\section{The rigid-dipole assumption in the oriented-gas model}

The oriented-gas model obtains the electro-optic coefficient of a poled polymer by averaging the nonlinear response of its chromophores over their orientations. It treats a chromophore as polarizable when it computes that response, but as a rigid dipole when it computes the orientational distribution. We locate this rigid-dipole assumption in the derivation, drop it, and find the resulting change of $r_{33}$ in a weakly poled film.

\subsection{Where the assumption enters}

The film contains $N$ identical, noninteracting chromophores per unit volume. Each has a permanent dipole $\mu\hat{\mathbf e}$, with $\mu>0$ and $\hat{\mathbf e}$ a unit vector along the molecular axis. In a local field $\mathbf E$ it acquires the induced dipole
\begin{equation}
\mathbf p=\alpha_\perp\mathbf E+\Delta\alpha\,(\hat{\mathbf e}\cdot\mathbf E)\,\hat{\mathbf e}+\beta\,(\hat{\mathbf e}\cdot\mathbf E)^2\,\hat{\mathbf e},
\label{eq:rd-dipole}
\end{equation}
where $\Delta\alpha=\alpha_\parallel-\alpha_\perp$ is the anisotropy of the polarizability. We use SI units, define $\beta$ without a factor $1/2$, and take the coefficients to be independent of frequency. During poling the chromophores reach classical thermal equilibrium at temperature $T$ in a local field $F$, which points along axis 3 and does not depend on their orientation. The distribution is then frozen and the poling field removed. We write $c=\cos\theta$, with $\theta$ the angle between $\hat{\mathbf e}$ and axis 3.

A field $E$ along axis 3 induces a nonlinear dipole whose component along that axis is $\beta c^3E^2$. If $E=E_0+E_\omega\cos\omega t$ is the sum of a modulating field and an optical field, $E^2$ contains the cross term $2E_0E_\omega\cos\omega t$. Let $E_0$ and $E_\omega$ now denote macroscopic fields, and collect the local-field factors in a number $g$ that is independent of orientation. The polarization amplitude at frequency $\omega$ gains $2Ng\beta\langle c^3\rangle E_0E_\omega$, so the squared index changes by $2Ng\beta\langle c^3\rangle E_0/\varepsilon_0$. With the definition $\Delta(1/n^2)=r_{33}E_0$ to first order in $E_0$,
\begin{equation}
r_{33}=-\frac{2Ng\beta}{\varepsilon_0n^4}\,A,\qquad A=\langle c^3\rangle .
\label{eq:rd-r33}
\end{equation}
Here $n$ is the index of the poled film for light polarized along axis 3. All comparisons below are made at fixed $N$, $g$, $\beta$ and $n$, so that the relative change of $r_{33}$ equals that of $A$.

Equation~\eqref{eq:rd-r33} holds for any frozen distribution. The rigid-dipole assumption enters at the next step, where the energy during poling is taken to be $-\mu Fc$. The Boltzmann weight is then $e^{uc}$, with $u=\mu F/k_BT$. Since solid angle is uniform in $c$, the moments of the distribution are
\begin{equation}
M_k=\frac{u}{2\sinh u}\int_{-1}^{1}c^k e^{uc}\,dc .
\end{equation}
Starting from $M_0=1$, integration by parts gives
\begin{equation}
M_k=-\frac{k}{u}M_{k-1}+
\begin{cases}\coth u, & k\ \text{odd},\\ 1, & k\ \text{even}.\end{cases}
\label{eq:rd-recursion}
\end{equation}
Three steps of this recursion yield the rigid-dipole value of $A$,
\begin{equation}
A_0(u)=M_3=\left(1+\frac{6}{u^2}\right)\coth u-\frac{3}{u}\left(1+\frac{2}{u^2}\right).
\label{eq:rd-A0}
\end{equation}

\subsection{Poling a polarizable chromophore}

The poling field also acts on the dipole that it induces. By Eq.~\eqref{eq:rd-dipole}, the total dipole along a field $F'$ is $\mu c+(\alpha_\perp+\Delta\alpha\,c^2)F'+\beta c^3F'^2$. The energy is minus the integral of this quantity from $F'=0$ to $F$ at fixed orientation:
\begin{equation}
U=-\mu Fc-\tfrac12\left(\alpha_\perp+\Delta\alpha\,c^2\right)F^2-\tfrac13\beta F^3c^3 .
\label{eq:rd-energy}
\end{equation}
The term in $\alpha_\perp$ is independent of $c$ and cancels on normalization. The remaining terms give
\begin{equation}
A=\frac{\int_{-1}^{1}c^3\,e^{uc+wc^2+vc^3}\,dc}{\int_{-1}^{1}e^{uc+wc^2+vc^3}\,dc},
\qquad
w=\frac{\Delta\alpha F^2}{2k_BT},\qquad v=\frac{\beta F^3}{3k_BT}.
\label{eq:rd-full}
\end{equation}
The rigid-dipole assumption amounts to setting $w=v=0$.

Differentiating the quotient with respect to $w$ gives $\langle c^5\rangle-\langle c^3\rangle\langle c^2\rangle$, and differentiating it with respect to $v$ gives $\langle c^6\rangle-\langle c^3\rangle^2$. To first order in $w$ and $v$, at any $u>0$, the relative correction is therefore
\begin{equation}
\delta\equiv\frac{A-A_0}{A_0}\simeq
w\,\frac{M_5-M_3M_2}{M_3}+v\,\frac{M_6-M_3^2}{M_3},
\label{eq:rd-first}
\end{equation}
with all moments supplied by Eq.~\eqref{eq:rd-recursion}.

Both coefficients are positive. The numerator of the second is the variance of $c^3$. That of the first is the covariance of $c^3$ and $c^2$. To find its sign, combine the orientations $c=t$ and $c=-t$, with $0\le t\le1$. On this pair $c^2$ equals $t^2$, and the mean of $c^3$ is $t^3\tanh ut$, which also shows that $M_3>0$. Both functions increase with $t$, so their covariance is positive by Chebyshev's integral inequality. For $\Delta\alpha>0$ and $\beta>0$, the first correction thus raises $|r_{33}|$ above the rigid-dipole value.

\subsection{Weak poling}

The parameters $u$, $w$ and $v$ contain different powers of the same field. To order the expansion consistently, write
\begin{equation}
w=au^2,\quad v=bu^3,\qquad
a=\frac{\Delta\alpha\,k_BT}{2\mu^2},\quad b=\frac{\beta\,(k_BT)^2}{3\mu^3},
\label{eq:rd-ab}
\end{equation}
where $a$ and $b$ are independent of $F$. At fixed $a$ and $b$ the Boltzmann weight expands as
\begin{equation}
e^{uc+au^2c^2+bu^3c^3}=1+uc+\left(\tfrac12+a\right)u^2c^2+\left(\tfrac16+a+b\right)u^3c^3+O(u^4c^4).
\end{equation}
The average of $c^k$ over the interval from $-1$ to $1$ is $1/(k+1)$ for even $k$ and zero for odd $k$. Hence
\begin{equation}
A=\frac{\frac15u+\frac17\left(\frac16+a+b\right)u^3+O(u^5)}{1+\frac13\left(\frac12+a\right)u^2+O(u^4)}
=\frac u5\left[1-\frac{u^2}{21}\,(1-8a-15b)+O(u^4)\right].
\label{eq:rd-series}
\end{equation}
The limit $A\to u/5$ survives when the assumption is dropped. For $a=b=0$ the bracket reduces to $1-u^2/21+O(u^4)$, which describes the onset of saturation in Eq.~\eqref{eq:rd-A0}. Dividing by this rigid-dipole bracket gives the leading correction,
\begin{equation}
\delta\simeq\frac{u^2}{21}\,(8a+15b)
=\frac{4\,\Delta\alpha F^2}{21\,k_BT}+\frac{5\,\beta F^2}{21\,\mu},
\label{eq:rd-leading}
\end{equation}
with a remainder of order $u^4$.

The anisotropy and the hyperpolarizability contribute at the same order in $F$, although they stand at different orders in the energy. The term $wc^2$ is even in $c$ and by itself produces no polar order, so it first enters $A$ through the product $uw\propto F^3$. The term $vc^3$ is odd and enters directly, again as $F^3$. By the same parity argument, an additional energy term proportional to $F^4c^4$ would first enter $A$ at order $F^5$ and would leave Eq.~\eqref{eq:rd-leading} unchanged.

\subsection{Size of the correction at $u=0.3$}

The value of $u$ does not fix $a$ and $b$, so we take a model chromophore with the assumed parameters $\mu=8$~D, $\Delta\alpha=1.0 \times 10^{-38}~\mathrm{C\,m^2/V}$ and $\beta=1.0 \times 10^{-48}~\mathrm{C\,m^3/V^2}$, poled at an assumed temperature of $400$~K. The numbers that follow belong to this model. Reaching $u=0.3$ requires a local field $F=62.1$~MV/m. Equation~\eqref{eq:rd-ab} gives $a=0.0388$ and $b=5.35 \times 10^{-4}$, so that $w=0.00349$ and $v=1.44 \times 10^{-5}$.

The rigid-dipole value is $A_0=0.059745$, and numerical integration of Eq.~\eqref{eq:rd-full} gives $A=0.059826$. The three evaluations of the correction are as follows.

\begin{center}
\begin{tabular}{lc}
\hline
Evaluation & $\delta$ (\%)\\
\hline
Leading order in $u$, Eq.~\eqref{eq:rd-leading} & $0.1364$\\
First order in $w$ and $v$, Eq.~\eqref{eq:rd-first} & $0.1352$\\
Numerical integration, Eq.~\eqref{eq:rd-full} & $0.1353$\\
\hline
\end{tabular}
\end{center}

The anisotropy supplies $97.5$\% of the leading-order correction, and the hyperpolarizability supplies the rest. With the further assumed values $N=2.0 \times 10^{20}~\mathrm{cm^{-3}}$, $g=3$ and $n=1.7$, Eq.~\eqref{eq:rd-r33} gives $|r_{33}|=0.9695$~pm/V for rigid dipoles and $0.9708$~pm/V when the induced dipole takes part in the poling.

The correction is of the same order in $u$ as the saturation retained in Eq.~\eqref{eq:rd-A0}. Saturation places $A_0$ below $u/5$ by $0.425$\%, and the induced dipole restores a fraction $0.32$ of that deficit. According to Eq.~\eqref{eq:rd-series}, the two effects cancel at order $u^3$ when $8a+15b=1$. For the assumed $\Delta\alpha$, $\beta$ and $T$ this occurs at $\mu=4.56$~D; for a smaller dipole, $A$ initially grows faster than linearly with the poling field.

At fixed $u$ and $T$, the two terms of Eq.~\eqref{eq:rd-leading} scale as $\mu^{-2}$ and $\mu^{-3}$, because a weaker dipole needs a stronger field to reach the same $u$. Lowering the assumed dipole to $3$~D, with the other parameters unchanged, raises the required field to $166$~MV/m. The correction to $r_{33}$ at $u=0.3$, computed from Eq.~\eqref{eq:rd-full}, then rises from $0.135$\% to $1.01$\%.

The plot below shows $A$ divided by its linear limit $u/5$ as a function of $u$, from Eq.~\eqref{eq:rd-A0} for rigid dipoles and from Eq.~\eqref{eq:rd-full} for three values of $\mu$, with the assumed $\Delta\alpha$ and $\beta$ and $T=400$~K held fixed. For $\mu=8$~D the induced dipole offsets only part of the saturation, and for $\mu=4.56$~D the two effects nearly cancel, so that the ratio stays close to 1. For $\mu=3$~D the induced dipole outweighs saturation, and $A$ grows faster than linearly over the range shown.

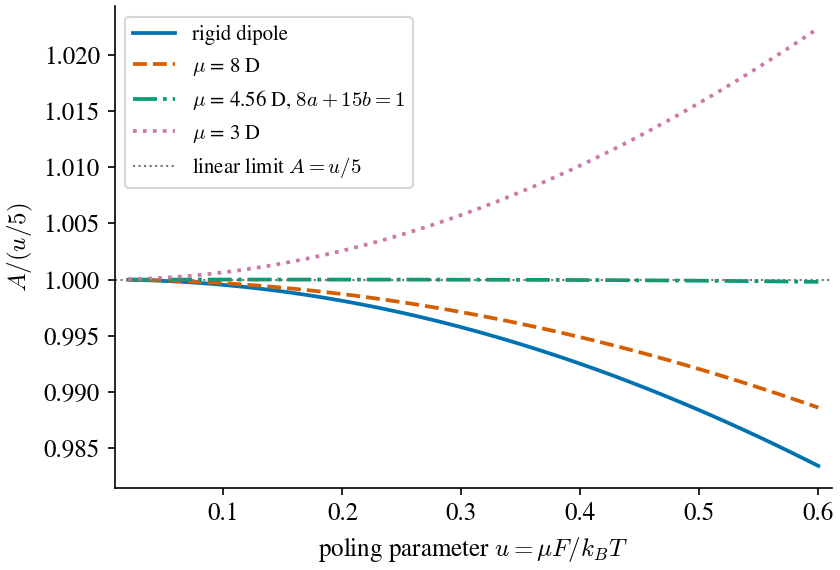

